## Strong accumulation in an n-type MOS capacitor: surface charge, carrier profile and centroid

### Premises and conventions

The interface between oxide and semiconductor lies at $x=0$, and $x$ increases into the semiconductor, which fills $x>0$. The premises are:

1. The structure is one-dimensional, in thermal equilibrium, and at uniform temperature $T$.
2. The donors are uniform with density $N$ and fully ionised.
3. Electrons obey classical Boltzmann statistics, and holes are left out of the charge density.
4. The oxide neither conducts nor contains charge, and the interface holds no charge.

The elementary charge is $q>0$, the semiconductor permittivity is $\varepsilon$, and $\phi_t=kT/q$. The potential $\psi(x)$ is measured from the neutral bulk, so that $\psi\to0$ and $\psi'\to0$ as $x\to\infty$. With $u=\psi/\phi_t$, accumulation of electrons means $u>0$. The subscript $s$ denotes values at $x=0$.

The Fermi level is constant in equilibrium, and the bulk is neutral. Boltzmann statistics therefore give

$$n(x)=N e^{u(x)},\qquad n_s=N e^{u_s}.$$

### First integral of Poisson's equation

The charge density is $q(N-n)$. Poisson's equation, $\psi''=-q(N-n)/\varepsilon$, becomes

$$u''=\frac{e^{u}-1}{L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon\phi_t}{qN}} .$$

Multiplication by $2u'$ turns both sides into derivatives:

$$\frac{d}{dx}(u')^2=\frac{2}{L_D^2}\,\frac{d}{dx}\left(e^{u}-u\right).$$

Integration from the bulk, where $u=u'=0$, to the point $x$ gives

$$(u')^2=\frac{2}{L_D^2}\left(e^{u}-u-1\right).$$

The right-hand side is positive for $u\neq0$, so $u'$ cannot change sign while $u>0$. Since $u$ falls from $u_s>0$ to zero, the negative root applies:

$$u'=-\frac{\sqrt2}{L_D}\sqrt{e^{u}-u-1}. \tag{1}$$

### Surface charge

The surface field is $E_s=-\psi'(0)=-\phi_t u'(0)>0$. The field vanishes in the bulk, so Gauss's law gives the semiconductor charge per area as $Q_s=-\varepsilon E_s$. Equation (1) and $q\phi_t=kT$ then yield

$$|Q_s|=\sqrt{2\varepsilon kTN}\,\sqrt{e^{u_s}-u_s-1}. \tag{2}$$

Factoring out $e^{u_s}$ leaves $\sqrt{1-(u_s+1)e^{-u_s}}$, which tends to 1 as $u_s\to\infty$. Hence the strong-accumulation asymptote is

$$|Q_s|\simeq\sqrt{2\varepsilon kTN}\;e^{\psi_s/(2\phi_t)}=\sqrt{2\varepsilon kT\,n_s}. \tag{3}$$

### Algebraic carrier profile

Where $e^u\gg u+1$, equation (1) reduces to $u'=-(\sqrt2/L_D)e^{u/2}$. Separation of variables uses

$$\frac{d}{dx}e^{-u/2}=-\frac{u'}{2}e^{-u/2}=\frac{1}{\sqrt2L_D}.$$

Integration from the surface gives

$$e^{-u/2}=e^{-u_s/2}+\frac{x}{\sqrt2L_D}=e^{-u_s/2}\left(1+\frac{x}{x_0}\right),\qquad x_0=\sqrt2L_De^{-u_s/2}.$$

Since $n=Ne^u$, the profile is

$$n(x)=\frac{n_s}{(1+x/x_0)^2}. \tag{4}$$

Substitution of $L_D$ and $n_s$ gives the length in terms of the surface density. The slope $u'(0)=-2/x_0$ gives it in terms of the surface field:

$$x_0=\sqrt{\frac{2\varepsilon kT}{q^2n_s}}=\frac{2\phi_t}{E_s}. \tag{5}$$

Here $E_s$ is the asymptotic field obtained from (3).

At fixed $x/x_0$, the potential $u=u_s-2\ln(1+x/x_0)$ grows without bound as $u_s\to\infty$. The terms dropped from (1) then vanish relative to $e^u$, which justifies (4) as a limit at fixed $x/x_0$.

For $x\gg x_0$, still within the region where $e^u\gg u+1$, equations (4) and (5) give

$$n(x)\simeq\frac{2\varepsilon kT}{q^2x^2}.$$

This tail depends neither on the surface density nor on the doping. Extrapolated further, profile (4) would reach the donor density at $x=\sqrt2L_D-x_0$, where its premise $e^u\gg u+1$ no longer holds.

### Half of the charge lies within $x_0$

The electron charge per area between the surface and depth $X$ is, from (4),

$$q\int_0^X n\,dx=qn_sx_0\,\frac{X}{X+x_0}.$$

Its limit for $X\to\infty$ is $qn_sx_0=\sqrt{2\varepsilon kTn_s}$, in agreement with (3). At $X=x_0$ the fraction is $1/2$. Thus $x_0$ is the half-charge depth of the algebraic profile.

### Centroid and its cutoff

The first moment of the same profile is

$$\int_0^X xn\,dx=n_sx_0^2\left[\ln\left(1+\frac{X}{x_0}\right)-\frac{X}{X+x_0}\right].$$

Division by $\int_0^X n\,dx$ gives the centroid of the charge within $X$:

$$\bar x(X)=x_0\left[\left(1+\frac{x_0}{X}\right)\ln\left(1+\frac{X}{x_0}\right)-1\right]\simeq x_0\left[\ln\frac{X}{x_0}-1\right]\quad(X\gg x_0). \tag{6}$$

It diverges logarithmically as $X\to\infty$.

The full equation removes the divergence. For $u\ll1$, $e^u-u-1\simeq u^2/2$, so (1) becomes $u'=-u/L_D$, and $u$ decays exponentially over the length $L_D$. The net charge density is proportional to $\psi''$, so its centroid is

$$\bar x=\frac{\int_0^\infty x\psi''\,dx}{\int_0^\infty\psi''\,dx}
=\frac{[x\psi']_0^\infty-\int_0^\infty\psi'\,dx}{-\psi'(0)}=\frac{\psi_s}{E_s}. \tag{7}$$

The boundary term vanishes because $\psi'$ decays exponentially. Equation (7) holds for every $u_s>0$ under the stated premises, provided that $E_s$ is taken from (2). In strong accumulation, (5) and $e^{u_s/2}=\sqrt2L_D/x_0$ turn it into

$$\bar x\simeq\frac{x_0u_s}{2}=x_0\ln\frac{\sqrt2L_D}{x_0}. \tag{8}$$

Equating (6) and (8) identifies the effective cutoff:

$$\ln\frac{X_*}{x_0}-1=\ln\frac{\sqrt2L_D}{x_0}\quad\Longrightarrow\quad X_*=e\sqrt2\,L_D .$$

The numerical factor is 3.84. The cutoff is therefore set by the Debye length $L_D$, independently of the surface density.

### Connection to the gate voltage

Let $V=V_G-V_{FB}$ be the gate voltage measured from flat band. The oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. Its field is uniform, and the displacement is continuous at the uncharged interface. The oxide voltage is therefore $|Q_s|/C_{ox}$, and

$$V=\psi_s+\frac{|Q_s|}{C_{ox}}. \tag{9}$$

With $v=V/\phi_t$ and $b=\sqrt{2\varepsilon kTN}/(C_{ox}\phi_t)$, the asymptote (3) gives $u_s+be^{u_s/2}=v$. Set $w=(b/2)e^{u_s/2}$, so that $u_s=v-2w$. Then $we^w=(b/2)e^{v/2}$, which is solved by the principal Lambert function $W$:

$$u_s=v-2W\left(\frac b2e^{v/2}\right). \tag{10}$$

Differentiation of (3) gives the semiconductor capacitance per area,

$$C_s=\frac{d|Q_s|}{d\psi_s}=\frac{|Q_s|}{2\phi_t}=\frac{\varepsilon}{x_0}.$$

Differentiating (9) with respect to $|Q_s|$ gives $1/C=1/C_{ox}+x_0/\varepsilon$. The length that enters the differential capacitance $C=d|Q_s|/dV$ is $x_0$, not the centroid (8).

### Numerical illustration: n-type 4H-SiC under SiO₂

The oxide is 50 nm thick, the temperature is 300 K, the donor density is 10¹⁵ cm⁻³, and the gate is 1.5 V above flat band. The model uses assumed relative permittivities of 10 for the semiconductor and 3.9 for the oxide. The effective densities of states are assumed to be 2 × 10¹⁹ cm⁻³ in the conduction band and 2 × 10¹⁹ cm⁻³ in the valence band. The compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016, temperature not stated), is used at the chosen temperature.

These inputs give $\phi_t$ = 25.9 mV, $L_D$ = 120 nm and $C_{ox}$ = 6.91 × 10⁻⁸ F/cm². The dimensionless quantities are $b$ = 1.52 and $v$ = 58.0. Equation (10) then yields $u_s$ = 7.03, and hence $n_s$ = 1.13 × 10¹⁸ cm⁻³ and $E_s$ = 1.03 × 10⁵ V/cm.

For comparison, the full solution inserts (2) into (9) and finds $u_s$ numerically. Its half-charge depth follows from integrating (1) between the surface and the point where the field has fallen to $E_s/2$.

| Quantity | Asymptote | Full solution |
|---|---:|---:|
| $\psi_s$ (V) | 0.1817 | 0.1819 |
| $\lvert Q_s\rvert$ (C/cm²) | 9.104 × 10⁻⁸ | 9.103 × 10⁻⁸ |
| Half-charge depth (nm) | 5.028 | 4.966 |
| Centroid (nm) | 17.67 | 17.69 |

The two half-charge depths agree within 3 percent, and the two centroids within 1 percent. The effective cutoff is $X_*$ = 459 nm. The differential capacitance $C$ is 3.77 percent below $C_{ox}$.

The electron density of the full solution levels off towards the donor density deep in the semiconductor, whereas the algebraic profile (4) falls below it beyond $\sqrt2L_D-x_0$ = 164 nm. Both are plotted against depth for a gate 1.5 V above flat band, an oxide thickness of 50 nm, a donor density of 10¹⁵ cm⁻³ and a temperature of 300 K. Near the interface, including the half-charge depth $x_0$, the two curves nearly coincide.

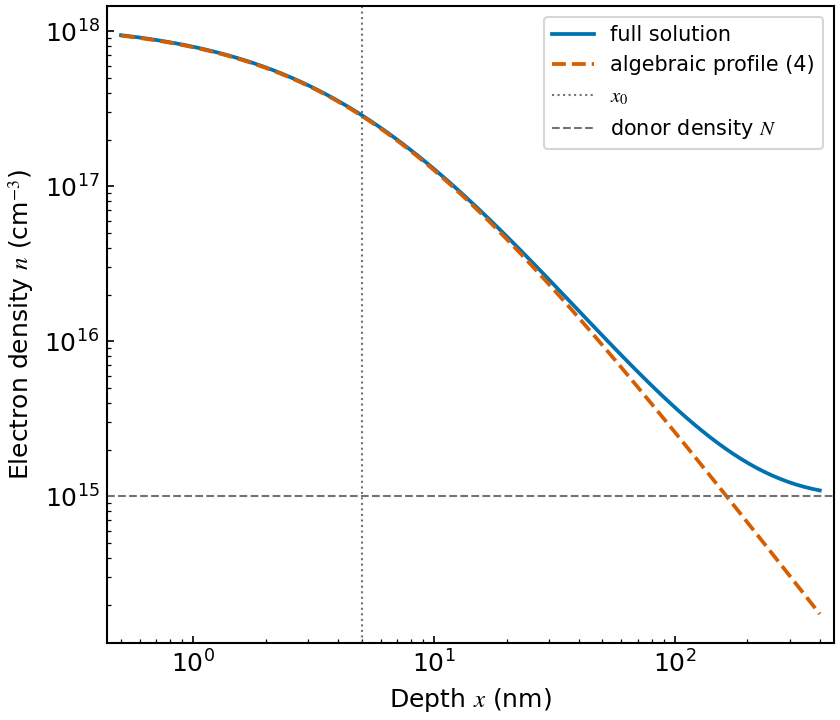

Two premises can be checked with the same inputs. At the surface, where the electron density is highest, $n_s/N_c$ = 0.0565. For the same separation of Fermi level and band edge, the Fermi–Dirac integral of order $1/2$ gives a density lower by 1.9 percent. The bulk hole density is $p_0=N_cN_ve^{-E_g/kT}/N$, so that $p_0/N$ = 6.86 × 10⁻⁴⁷. In accumulation the hole density $p_0e^{-u}$ is lower still, which supports its omission.

Within this model, half of the accumulation charge lies within 5.03 nm of the interface, while the slowly decaying tail places the centroid at 17.7 nm.